# Neutral radius of a lined via: what "thin liner" assumes

A metal via of radius $a$ and conductivity $k_m$ sits in silicon of conductivity $k_{Si}<k_m$, behind a liner of area resistance $R_L$. In the thin-liner treatment it leaves lateral conduction unchanged at

$$a_0=\frac{R_L}{D},\qquad D=\frac1{k_{Si}}-\frac1{k_m}.$$

This page gives the liner its thickness $t$ back. To first order in $t$, the neutral metal radius becomes $a_0-t/2$.

## Premises

- Conduction is steady and follows Fourier's law, with constant isotropic conductivities.
- The applied temperature gradient is uniform and perpendicular to the via axis, and nothing varies along the axis.
- The liner fills $a<r<b$, with $b=a+t$ and conductivity $k_L<k_{Si}$. Its two faces add no contact resistance, so $R_L=t/k_L$.

"Neutral" means that the temperature in the silicon is the same as without the via. The temperature and heat flux at $r=b$ then match those of the silicon that was replaced, so the total lateral heat flow is unchanged.

## Where the assumption enters

Write the temperature as $f(r)\cos\varphi$, with $\varphi$ measured from the gradient direction. In each material, Laplace's equation gives

$$r\,(r f')'=f,$$

where the right-hand side comes from the derivative in $\varphi$. Define

$$Z(r)=\frac{f}{k\,r f'}.$$

Temperature and radial flux are continuous at both liner faces, so $Z$ is continuous too. In the metal $f\propto r$, which gives $Z(a)=1/k_m$. Neutrality requires $f\propto r$ in the silicon as well, so $Z(b)=1/k_{Si}$.

Inside the liner, differentiating $Z$ and using Laplace's equation gives

$$r\frac{dZ}{dr}=\frac1{k_L}-k_L Z^2 .$$

Dividing by $r$ and integrating across the liner,

$$D=\frac1{k_L}\ln\frac ba-k_L\int_a^b Z^2\,\frac{dr}{r}.$$

The thin-liner result makes two replacements here:

1. **Flat liner.** $\ln(b/a)$ becomes $t/a$.
2. **No heat flow around the liner.** The integral, which stems from the derivative in $\varphi$, is dropped.

What remains is $D=t/(k_La)=R_L/a$, hence $a=a_0$.

## The first correction

Hold $R_L$, $k_m$ and $k_{Si}$ fixed and let $t$ be small. Then $k_L=t/R_L$ is also proportional to $t$.

Start with the integral. Since $k_L<k_{Si}$, $Z$ rises from $1/k_m$ to $1/k_{Si}$ across the liner, so $Z\le 1/k_{Si}$ and

$$k_L\int_a^b Z^2\,\frac{dr}{r}\le\frac{k_L}{k_{Si}^2}\ln\frac ba=O(t^2).$$

Flow around the liner therefore does not contribute at first order. The logarithm does:

$$D=\frac{R_L}{t}\left(\frac ta-\frac{t^2}{2a^2}\right)+O(t^2)=\frac{R_L}{a}-\frac{R_L t}{2a^2}+O(t^2).$$

Insert $a=a_0+ct$. The terms linear in $t$ cancel when $c=-1/2$, so

$$\boxed{a_*=a_0-\frac t2+O(t^2)}$$

Equivalently, the middle of the liner, at $a_*+t/2$, lies at $a_0$ to this order. The first correction is purely one of curvature.

## The closed form as a check

The equation for $Z$ separates, and its integral is

$$\ln\frac{b}{a_*}=u,\qquad u=\operatorname{artanh}\frac{k_L}{k_{Si}}-\operatorname{artanh}\frac{k_L}{k_m},\qquad a_*=\frac{t}{e^{u}-1}.$$

At fixed conductivities, both $a_*$ and $a_0$ are proportional to $t$. The relative error of $a_0$ is then the same for every liner thickness. To leading order the relative correction is

$$-\frac{t}{2a_0}=-\frac{k_L D}{2}.$$

## Size for a tungsten via with an oxide liner

We use a model of this via with assumed conductivities: $k_m=$ 160 W/(m K) for the metal, $k_{Si}=$ 120 W/(m K) for the silicon and $k_L=$ 1.2 W/(m K) for the oxide. The liner is 100 nm thick. The results belong to this model.

| Quantity | Value |
|---|---|
| Thin-liner radius $a_0$ | 40.00 µm |
| First correction $-t/2$ | -50.0 nm |
| Full shift $a_*-a_0$ | -53.1 nm |
| Full shift relative to $a_0$ | −0.13 % |

The first correction accounts for more than nine tenths of the full shift.

The expansion to first order in $t$ at fixed $R_L$ is compared here with the closed form, as the shift $a_*-a_0$ against liner thickness. The conductivities $k_m=$ 160 W/(m K) and $k_{Si}=$ 120 W/(m K) and the area resistance $R_L=$ 8.33 × 10⁻⁸ m² K/W are held at their model values, so $k_L=t/R_L$ grows along the axis. The two curves start out together, and the closed form falls increasingly below the line $-t/2$ as the liner thickens.

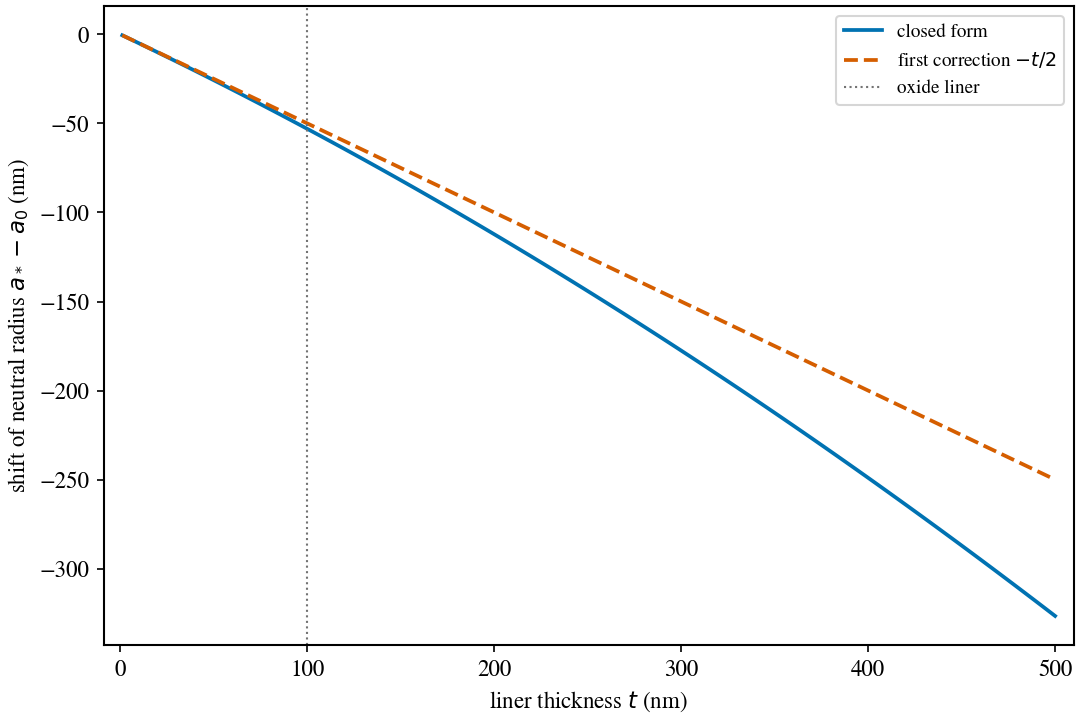

To see the effect on conduction, replace $k_{Si}$ in the closed form by an equivalent conductivity $k_{eq}$. In a uniform applied gradient, an isolated lined via acts on the silicon like a homogeneous cylinder of radius $b$ with

$$\operatorname{artanh}\frac{k_L}{k_{eq}}=\operatorname{artanh}\frac{k_L}{k_m}+\ln\left(1+\frac ta\right).$$

At fixed liner, reducing $a$ raises the right-hand side and lowers $k_{eq}$. A via narrower than $a_*$ thus has $k_{eq}<k_{Si}$ and impedes lateral conduction, although its metal conducts better than silicon.

A via built with metal radius $a_0$ is slightly too wide to be neutral. In the model its $k_{eq}$ exceeds $k_{Si}$ by 0.033 %.